# How the number of minima and saddles grows with cluster size

A Sutton–Chen cluster of $N$ gold atoms has the energy

$$E=\varepsilon\left[\sum_{i<j}\left(\frac{d}{r_{ij}}\right)^{p}-c\sum_i\sqrt{\sum_{j\ne i}\left(\frac{d}{r_{ij}}\right)^{q}}\,\right],$$

with $\varepsilon,d,c>0$ and $2p>q>0$. This guide derives how its numbers of minima and index-one saddles scale in a model of weakly linked blocks, for sizes from 10 to 80 atoms. An index-one saddle is a stationary point whose Hessian has one negative eigenvalue. Configurations that differ by a permutation of the atoms count once. Mirror images count separately.

## 1. Dimensional analysis: which parameters can matter?

**Predict:** the energy has five parameters, $\varepsilon,d,c,p,q$. How many can change the number of minima?

Measure lengths in units of $\lambda d$, so that $r_{ij}=\lambda d\,x_{ij}$. The pair term gains the factor $\lambda^{-p}$ and the square-root term gains $c\lambda^{-q/2}$. The two factors are equal for

$$\lambda=c^{-2/(2p-q)},\qquad E=\varepsilon\lambda^{-p}\left[\sum_{i<j}x_{ij}^{-p}-\sum_i\sqrt{\sum_{j\ne i}x_{ij}^{-q}}\,\right].$$

The bracket contains $N$, $p$ and $q$. The prefactor is positive, so it multiplies every Hessian eigenvalue by a positive number and leaves the index unchanged. The answer is therefore two: the counts depend on $p$ and $q$, besides $N$. The parameters $\varepsilon$, $c$ and $d$ rescale energies and lengths, barrier heights included, but create or remove no stationary point.

## 2. The product rules

Now adopt a model. Divide the system into $m$ equal blocks of $N$ atoms each. A frame fixes the place and orientation of every block, atoms stay in their blocks, and the blocks do not interact. The energy is then a sum over blocks and the Hessian is block diagonal. All its eigenvalues at stationary points are taken to be nonzero.

**Predict:** one block has a double-well energy $(t^2-1)^2$, with two minima and one saddle. How many minima and index-one saddles do two such blocks have?

The whole is stationary when each block is stationary, and the indices add. A minimum needs every block at a minimum:

$$n_{\min}(mN)=n_{\min}(N)^m .$$

An index-one saddle needs one block at an index-one saddle and the other $m-1$ at minima. There are $m$ choices for the saddle block:

$$n_{\rm ts}(mN)=m\,n_{\rm ts}(N)\,n_{\min}(N)^{m-1}.$$

Two double wells thus have $2^2=4$ minima and $2\cdot1\cdot2=4$ saddles. The point with both blocks at their saddles has index two and is not counted.

## 3. Solving the rules

**Predict:** divide the second rule by the first. What remains?

The ratio $\rho=n_{\rm ts}/n_{\min}$ obeys $\rho(mN)=m\,\rho(N)$, while the logarithm obeys $\ln n_{\min}(mN)=m\ln n_{\min}(N)$. Fix a block size $N_0$ with $g$ minima and $s$ index-one saddles. For every size $N=MN_0$ with integer $M$,

$$n_{\min}=e^{aN},\qquad n_{\rm ts}=bN\,e^{aN},\qquad a=\frac{\ln g}{N_0},\qquad b=\frac{s}{gN_0}.$$

Minima grow exponentially, and saddles per minimum grow linearly. Both $a$ and $b$ are pure numbers per atom. Between the multiples of $N_0$, the same formulas serve below as an interpolation that locates crossovers.

For numbers, take an assumed block of 10 atoms with an assumed 3000 minima and an assumed 45000 saddles. Then $a=$ 0.801 and $b=$ 1.50. All counts below belong to this model cluster.

| Atoms | Minima | Saddles | Saddles per minimum |
|---|---|---|---|
| 10 | 3000 | 45000 | 15 |
| 20 | 9.00 × 10⁶ | 2.70 × 10⁸ | 30 |
| 40 | 8.10 × 10¹³ | 4.86 × 10¹⁵ | 60 |
| 80 | 6.56 × 10²⁷ | 7.87 × 10²⁹ | 120 |

## 4. Small and large $aN$ and $bN$

**Predict:** on a log–log plot of $n_{\rm ts}$ against $N$, what is the slope?

Differentiation gives

$$\frac{d\ln n_{\rm ts}}{d\ln N}=1+aN .$$

- **Small $aN$:** $n_{\min}\simeq1+aN$ and $n_{\rm ts}\simeq bN(1+aN)$. The saddle count is nearly linear in $N$.
- **Large $aN$:** the growth rate per atom is $d\ln n_{\rm ts}/dN=a\,[1+1/(aN)]$. The exponential sets the rate, and the linear prefactor supplies the correction $1/N$.
- **Crossover:** the two contributions are equal at $N=1/a$, here 1.25 atoms.

The small regime belongs to the interpolation. A block count is an integer, so $a>0$ requires $g\ge2$ and hence $aN_0\ge\ln2$.

The parameter $b$ has its own crossover. Minima outnumber saddles for $bN<1$, and saddles outnumber minima for $bN>1$. In the double-well example $bN_0=1/2$, so equality falls at two blocks, as counted above. In the model cluster it falls at $N=1/b=$ 0.667 atoms. Both crossovers lie below the smallest cluster considered, so the whole size range is in the large regime of both parameters.

The prefactor also biases a fit. A straight line through $\ln n_{\rm ts}$ at sizes $N_1$ and $N_2$ has the slope

$$a_{\rm fit}=a+\frac{\ln(N_2/N_1)}{N_2-N_1}.$$

Between 10 and 80 atoms the excess is 0.0297 per atom, whatever the values of $a$ and $b$.

## 5. Why permutations must be removed

**Predict:** if the atoms carried labels, would the product rule for minima survive?

In the fixed frame each geometry has $N!$ labelled versions, so $n_{\rm lab}(N)=N!\,e^{aN}$ and

$$n_{\rm lab}(mN)=\frac{(mN)!}{(N!)^m}\,n_{\rm lab}(N)^m .$$

The extra factor counts the ways to allot labelled atoms to blocks. The simple product rule fails, while saddles per minimum remain $bN$ because $N!$ cancels.

Where do permutations overtake geometries? Stirling's formula turns $\ln N!=aN$ into

$$N(\ln N-1-a)+\tfrac12\ln(2\pi N)\simeq0 .$$

Without the last term, $N=N_*=e^{1+a}$. The derivative of the first term at $N_*$ is 1, so the leading correction gives

$$N\simeq N_*-\tfrac12\ln(2\pi N_*).$$

For the model cluster this is 4.23 atoms, and the numerical root of $\ln\Gamma(N+1)=aN$ is 4.03 atoms. Throughout the size range, permutations thus contribute the larger factor to the labelled count.

## 6. How far does a search budget reach?

Let a search perform $K$ local optimisations, each of which returns one stationary point. A complete list then needs at least one optimisation per entry.

**Predict:** if $K$ doubles, does the largest fully listed cluster double?

For minima, $e^{aN}=K$ gives $N=\ln K/a$. Doubling $K$ adds $\ln2/a$, here 0.866 atoms, which is less than one atom.

For saddles, $bN e^{aN}=K$ becomes $aN e^{aN}=aK/b$. With the principal Lambert function $W$, defined by $We^W=y$,

$$N=\frac{W(y)}{a},\qquad y=\frac{aK}{b}.$$

- **Small $y$:** $W\simeq y-y^2$, so $N\simeq(K/b)(1-aK/b)$. The reach is linear in the budget.
- **Large $y$:** taking logarithms gives $W=\ln y-\ln W\simeq\ln y-\ln\ln y$. The reach is logarithmic.
- **Crossover:** $aN=W=1$ at $y=e$, or $K=eb/a$, here 5.09.

With a budget of 10⁹ optimisations, the interpolated limits are 25.9 atoms for minima and 21.5 atoms for saddles. Both lie inside the size range.

A surrogate that cuts the cost of each optimisation by a factor $f$ raises $K$ to $fK$ at equal total cost. The reach for minima grows by $\ln f/a$. An assumed $f$ of 1000 adds 8.63 atoms.

## 7. When the blocks interact

Let the blocks form a chain of $M$ members. A fraction $x$ of each block's minima is strained, and two strained neighbours do not form a stationary point. All other combinations survive.

**Predict:** does this veto destroy exponential growth, or change its rate?

Write $n_{\min}=g^Mz_M$. The last block is either unstrained, or strained with an unstrained neighbour. Hence

$$z_M=(1-x)z_{M-1}+x(1-x)z_{M-2},\qquad z_0=z_1=1 .$$

Trying $z_M\propto\ell^M$ gives a quadratic equation with the larger root

$$\ell=\frac{1-x+D}{2},\qquad D=\sqrt{(1-x)(1+3x)} .$$

The other root, $\mu=1-x-\ell$, is smaller in magnitude for $0<x<1$. At large $M$ the growth is exponential with the new rate

$$a_x=a+\frac{\ln\ell}{N_0}.$$

- **Weak veto, $x\ll1$:** $\ell\simeq1-x^2$, so $a_x\simeq a-x^2/N_0$. Each link removes the fraction $x^2$ of pairs.
- **Strong veto, $1-x\ll1$:** $\ell\simeq\sqrt{1-x}\,\left(1+\tfrac12\sqrt{1-x}\right)$.
- **Crossover:** the leading forms $1-x^2$ and $\sqrt{1-x}$ meet where $1-x-x^2=0$, at $x=(\sqrt5-1)/2=$ 0.618.

The rate has a floor. Since $D\ge1-x$, we have $\ell\ge1-x$, and the quadratic equation $\ell^2=(1-x)(\ell+x)$ then gives $\ell\ge\sqrt{1-x}$. If each block keeps at least one unstrained minimum, $1-x\ge1/g$, and so $a_x\ge a/2$.

The full root $\ell$ is compared with its leading forms for weak veto, $1-x^2$, and strong veto, $\sqrt{1-x}$, over the whole range of the strained fraction $x$. It lies above both between the endpoints and approaches each in its own limit. The gap to the nearer form is widest where the two forms cross, at $x=$ 0.618.

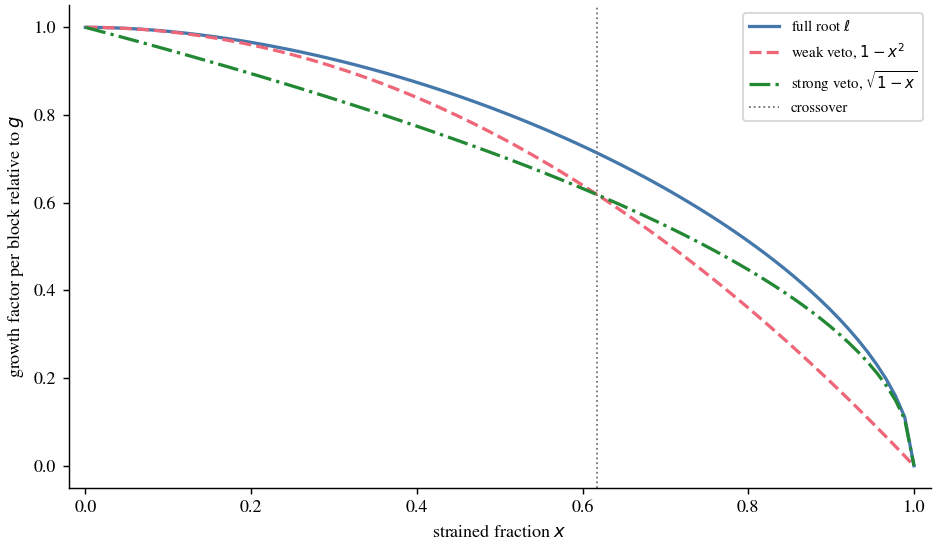

**Predict:** a block at a saddle accepts any neighbour. Do saddles per minimum still grow linearly?

The saddle block splits the chain into two independent pieces:

$$\frac{n_{\rm ts}}{n_{\min}}=bN_0\,\frac{\sum_{j=1}^{M}z_{j-1}z_{M-j}}{z_M}.$$

The starting values give $z_M=C\ell^M+(1-C)\mu^M$ with $C=(1-\mu)/(\ell-\mu)=\ell^2/[(1-x)D]$. At large $M$ the leading term of the sum is $MC^2\ell^{M-1}$, so

$$\frac{n_{\rm ts}}{n_{\min}}\simeq\kappa\,bN,\qquad \kappa=\frac{C}{\ell}=\frac{\ell}{(1-x)D}.$$

Linear growth survives with a new slope. For weak veto $\kappa\simeq1+2x^2$, because the saddle block lifts the veto on its two links.

For an assumed $x$ of 0.3, the rate falls from 0.8006 to 0.7930 per atom, and $\kappa=$ 1.15. At 80 atoms the chain retains the fraction $z_8=$ 0.578 of the independent-block minima.

**Final check:** which change alters the exponential rate: a larger $\varepsilon$, a larger $b$, or a larger $x$ between 0 and 1? The first rescales energies, and the second multiplies the saddle count. The third lowers $\ell$ and therefore the rate.